\section{Wigner-distribution deconvolution and its response to changed conditions}

\subsection*{Factorisation of the data}

A coherent, monochromatic probe $P$ is scanned over a thin object of transmission $O$, so that the exit wave at scan position $\mathbf R$ is $P(\mathbf r-\mathbf R)O(\mathbf r)$. Vectors are two-dimensional, and $\tilde f(\mathbf k)=\int f(\mathbf r)e^{-2\pi i\mathbf k\cdot\mathbf r}\,d^2r$. We take the scan to be continuous and the far-field detector to record, at every $\mathbf k$,
\begin{equation}
I(\mathbf k,\mathbf R)=\left|\int P(\mathbf r-\mathbf R)\,O(\mathbf r)\,e^{-2\pi i\mathbf k\cdot\mathbf r}\,d^2r\right|^2 .
\end{equation}
Transforming back over $\mathbf k$ gives the autocorrelation of the exit wave,
\begin{equation}
\int I\,e^{2\pi i\mathbf k\cdot\mathbf r}\,d^2k=\int P(\mathbf s+\mathbf r-\mathbf R)P^*(\mathbf s-\mathbf R)\,O(\mathbf s+\mathbf r)O^*(\mathbf s)\,d^2s .
\end{equation}
We multiply by $e^{-2\pi i\mathbf Q\cdot\mathbf R}$, integrate over $\mathbf R$ and call the result $H$. The substitution $\mathbf u=\mathbf s-\mathbf R$ separates the integrals:
\begin{equation}
H(\mathbf r,\mathbf Q)=W_O(\mathbf r,\mathbf Q)\,W_P(\mathbf r,-\mathbf Q),
\label{eq:wdd-product}
\end{equation}
where the ambiguity function of $f$ is
\begin{equation}
W_f(\mathbf r,\mathbf Q)=\int f(\mathbf s+\mathbf r)f^*(\mathbf s)\,e^{-2\pi i\mathbf Q\cdot\mathbf s}\,d^2s
=\int\tilde f(\mathbf k)\tilde f^*(\mathbf k-\mathbf Q)\,e^{2\pi i\mathbf k\cdot\mathbf r}\,d^2k .
\label{eq:wdd-ambiguity}
\end{equation}

A zone plate of outer zone width $\Delta$ has numerical aperture $\mathrm{NA}=\lambda/(2\Delta)$ in first order. We model it as a clear paraxial pupil of radius $k_0=\mathrm{NA}/\lambda=1/(2\Delta)$ and area $S=\pi k_0^2$. At defocus $z$, the pupil function $A=\tilde P$ is $S^{-1/2}e^{-i\pi\lambda zk^2}$ for $k<k_0$ and zero outside. By Eq.~\eqref{eq:wdd-ambiguity}, $W_P$ is an integral over the overlap of two discs whose centres are $Q$ apart. It vanishes for $Q\ge2k_0$; for smaller $Q$ it is analytic in $\mathbf r$ and nonzero almost everywhere. In that range, for noise-free data, the Wiener division
\begin{equation}
\hat W_O(\mathbf r,\mathbf Q)=\frac{W_P^*(\mathbf r,-\mathbf Q)\,H(\mathbf r,\mathbf Q)}{|W_P(\mathbf r,-\mathbf Q)|^2+\epsilon_0}
\label{eq:wdd-wiener}
\end{equation}
tends to $W_O$ as $\epsilon_0\to0$. The transform of $W_O$ over $\mathbf r$ is
\begin{equation}
D(\mathbf k,\mathbf Q)=\tilde O(\mathbf k)\,\tilde O^*(\mathbf k-\mathbf Q).
\end{equation}
We suppose $\tilde O(0)\ne0$ and fix the global phase by $\tilde O(0)=\sqrt{D(0,0)}$. Then $\tilde O(\mathbf Q)=D(\mathbf Q,\mathbf Q)/\tilde O(0)$ follows directly for $Q<2\,\mathrm{NA}/\lambda=1/\Delta$. Higher frequencies follow by stepping out: $\tilde O(\mathbf k)=D(\mathbf k,\mathbf Q)/\tilde O^*(\mathbf k-\mathbf Q)$, provided a known, nonzero value lies less than $2k_0$ from $\mathbf k$.

\subsection*{Signal and noise for a line pattern}

As a model of lines etched in a dielectric film, take the phase grating $O=\exp(i\phi\cos2\pi\mathbf q\cdot\mathbf r)$, of known position and pitch $p=1/q$. Its Fourier coefficients are $i^nJ_n(\phi)$ at $n\mathbf q$. The integrals over $\mathbf R$, and over $\mathbf s$ in $W_O$, become averages over a period. To first order in $\phi$,
\begin{equation}
W_O(\mathbf r,\mathbf q)=\frac{i\phi}{2}\left(e^{2\pi i\mathbf q\cdot\mathbf r}-1\right),
\label{eq:wdd-grating}
\end{equation}
so Eq.~\eqref{eq:wdd-product} gives $H(\mathbf r,\mathbf q)=\phi K(\mathbf r)$, with
\begin{equation}
\tilde K(\mathbf k)=\frac i2\left[A(\mathbf k-\mathbf q)A^*(\mathbf k)-A(\mathbf k)A^*(\mathbf k+\mathbf q)\right].
\label{eq:wdd-kernel}
\end{equation}
Each product has modulus $1/S$ on a lens of area $SL(\nu)$, where $\nu=q/(2k_0)=\Delta/p$ and
\begin{equation}
L(\nu)=\frac4\pi\int_\nu^1\sqrt{1-x^2}\,dx=\frac2\pi\left(\arccos\nu-\nu\sqrt{1-\nu^2}\right),
\end{equation}
with $L=0$ for $\nu\ge1$. The lenses share an area $SL(2\nu)$, on which the phases of the two products differ by $2\pi\lambda zq^2$. Parseval's theorem then gives the transfer efficiency
\begin{equation}
\eta\equiv2S\int|K|^2\,d^2r=L(\nu)-L(2\nu)\cos\frac{2\pi\lambda z}{p^2}.
\label{eq:wdd-eta}
\end{equation}

Since $\phi$ is the single unknown, we minimise $\int|H-\phi K|^2d^2r+\epsilon\phi^2/(2S)$ over real $\phi$. The solution has the form of Eq.~\eqref{eq:wdd-wiener}, summed over $\mathbf r$:
\begin{equation}
\hat\phi=\frac{\mathrm{Re}\int K^*H\,d^2r}{(\eta+\epsilon)/(2S)} .
\end{equation}
Let the counts be Poisson distributed, with mean total $N$. A photon detected at $(\mathbf k,\mathbf R)$ adds $\mathrm{Re}[\tilde K^*(\mathbf k)e^{-2\pi i\mathbf q\cdot\mathbf R}]/N$ to the numerator. To lowest order $I=1/S$ on the pupil, and the squared real part averages over $\mathbf R$ to $|\tilde K|^2/2$. The numerator therefore has variance $\eta/(4NS^2)$, and
\begin{equation}
\langle\hat\phi\rangle=\frac{\eta\,\phi}{\eta+\epsilon},\qquad
\mathrm{var}\,\hat\phi=\frac{\eta}{N(\eta+\epsilon)^2},\qquad
\rho\equiv\frac{\langle\hat\phi\rangle}{\sqrt{\mathrm{var}\,\hat\phi}}=\phi\sqrt{N\eta}.
\label{eq:wdd-snr}
\end{equation}
The mean-square error $(\epsilon^2\phi^2+\eta/N)/(\eta+\epsilon)^2$ is least at $\epsilon=1/(N\phi^2)$. There the recovered fraction of $\phi$ is $G=\rho^2/(1+\rho^2)$.

\subsection*{Question}

A zone plate with $\Delta=45$ nm is used in focus at 500 eV, so that $\lambda=2.48$ nm and $\mathrm{NA}=0.0276$. The model grating has an assumed pitch of 180 nm and an assumed amplitude $\phi=0.05$ rad, and $N=10000$. Thus $\nu=0.250$, $\eta=0.294$, and the signal-to-noise ratio is $\rho_0=2.71$. How does $\rho$ respond to each of the following changes, made singly at fixed $N$?

\subsection*{Reasoning}

We use the limiting forms $L\simeq1-4\nu/\pi$ for small $\nu$ and $L\simeq\frac{8\sqrt2}{3\pi}(1-\nu)^{3/2}$ near $\nu=1$. In focus, the first gives $\eta\simeq4\nu/\pi$.

\paragraph{(a) The outer zone is narrowed to 30 nm.}
The direct range $1/\Delta$ widens. In focus, however, the two products in Eq.~\eqref{eq:wdd-kernel} cancel on their common area, and this area takes a larger share of the larger pupil. Hence $\rho$ falls, approximately as $\sqrt\Delta$, to 0.816 of its value.

\paragraph{(b) The probe is defocused.}
By Eq.~\eqref{eq:wdd-grating}, $|W_O|=\phi|\sin\pi\mathbf q\cdot\mathbf r|$ vanishes at $\mathbf r=0$, where the focused $|W_P|$ peaks. Defocus gives $A(\mathbf k)A^*(\mathbf k+\mathbf q)$ the linear phase $2\pi\lambda z\,\mathbf k\cdot\mathbf q$, which moves that peak to $\mathbf r=-\lambda z\mathbf q$. It meets a maximum of $|W_O|$ at $z=p^2/(2\lambda)=6533$ nm, so $\rho$ rises. At this defocus $\eta\simeq2-12\nu/\pi$, and the estimated factor is $\sqrt{\pi/(2\nu)-3}=1.81$.

\paragraph{(c) The energy is raised to 1000 eV and focus restored.}
Both NA and $\lambda$ halve, leaving $k_0$, the direct range and $\eta$ unchanged. We assume a refractive decrement proportional to $\lambda^2$. The phase, proportional to decrement times thickness over $\lambda$, then halves, and so does $\rho$.

\paragraph{(d) The probe vibrates.}
Let its position fluctuate within each exposure with a Gaussian distribution of standard deviation $\sigma=20$ nm per axis. This convolves $I$ over $\mathbf R$, and so multiplies $H$ and $K$ by $e^{-2\pi^2\sigma^2q^2}$ and $\eta$ by the square of that factor. The mean illumination of the pupil is unchanged, so Eq.~\eqref{eq:wdd-snr} still holds, and $\rho$ falls to about $1-2\pi^2\sigma^2/p^2=0.756$ of its value.

\paragraph{(e) The pitch is reduced to 60 nm at fixed $\phi$.}
Now $\nu=0.750$. The lenses no longer intersect, which removes the cancellation, but they are thin: the limiting form gives $\eta\simeq0.150$, against $4\nu/\pi=0.318$ before. Hence $\rho$ falls to about 0.687 of its value.

\paragraph{(f) The pitch is reduced to 40 nm.}
Now $q>2k_0$, so $W_P(\mathbf r,-n\mathbf q)=0$ for $n\ne0$ and $\rho$ drops to zero. Stepping out cannot supply the phases of the orders, because no order lies within $2k_0$ of another. At the original pitch, orders 1 to 3 satisfy $n\nu<1$ and are recovered directly from noise-free data, and the higher ones follow in steps of $\mathbf q$.

\subsection*{Calculation}

Equations~\eqref{eq:wdd-eta} and \eqref{eq:wdd-snr}, with the full function $L$ and the full Gaussian factor, give the following values for the model.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $\eta$ & $\rho/\rho_0$, estimated & $\rho/\rho_0$, calculated & $G$\\
\hline
None & 0.294 & 1 & 1 & 0.880\\
(a) Narrower zone & 0.205 & 0.816 & 0.835 & 0.837\\
(b) Defocus & 1.08 & 1.81 & 1.91 & 0.964\\
(c) Doubled energy & 0.294 & 0.500 & 0.500 & 0.648\\
(d) Vibration & 0.181 & 0.756 & 0.784 & 0.819\\
(e) Pitch 60 nm & 0.144 & 0.687 & 0.701 & 0.783\\
(f) Pitch 40 nm & 0 & 0 & 0 & 0\\
\hline
\end{tabular}
\end{center}

Each estimate has the sign of the calculated change, and the largest relative deviation is 5.3 per cent. Since $\rho\propto\sqrt N$, keeping $\rho=\rho_0$ takes 1.43 times as many photons with the narrower zone, and 0.273 times as many with the defocused probe.

In focus and for $\nu<1/2$, $d\eta/d\nu=(4/\pi)\bigl(2\sqrt{1-4\nu^2}-\sqrt{1-\nu^2}\bigr)$, which changes sign at $\nu=1/\sqrt5$; for $1/2<\nu<1$, $\eta=L(\nu)$ decreases. Narrowing the outer zone therefore raises $\rho$ for $p/\sqrt5<\Delta<p$ and lowers it for $\Delta<p/\sqrt5$, which is 80.5 nm at the original pitch. The gain from defocus requires $L(2\nu)>0$, that is $p>2\Delta$; for finer pitches $\rho$ is independent of $z$.

The maximum in focus and the gain from defocus both come from the term in $L(2\nu)$ of Eq.~\eqref{eq:wdd-eta}, as the plot of $\rho=\phi\sqrt{N\eta}$ against $\Delta$ shows for $p=180$ nm, $\phi=0.05$ rad and $N=10000$. In focus $\rho$ peaks at $\Delta=80.5$ nm and falls towards zero for narrower zones, whereas at $z=p^2/(4\lambda)$ and $z=p^2/(2\lambda)$ it keeps rising as the zone narrows. The three curves merge at $\Delta=p/2$, beyond which the lenses no longer intersect, and reach zero at $\Delta=p$.

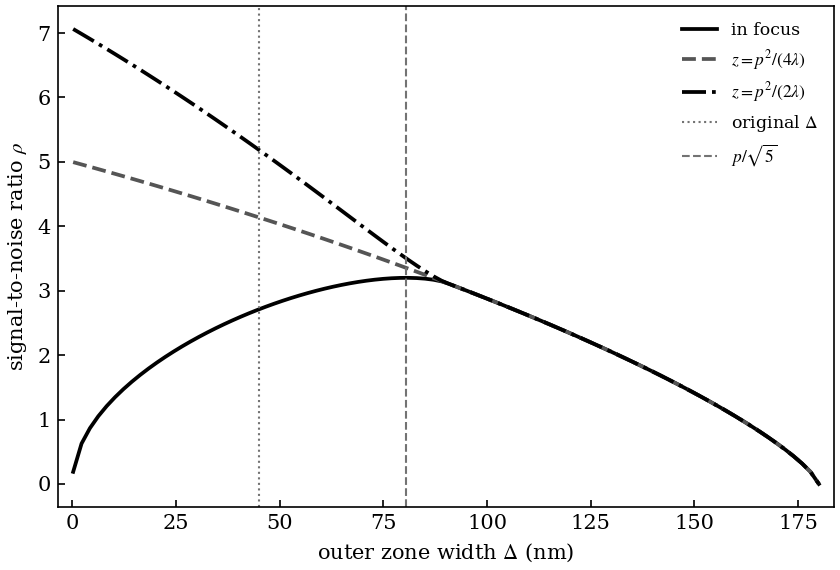

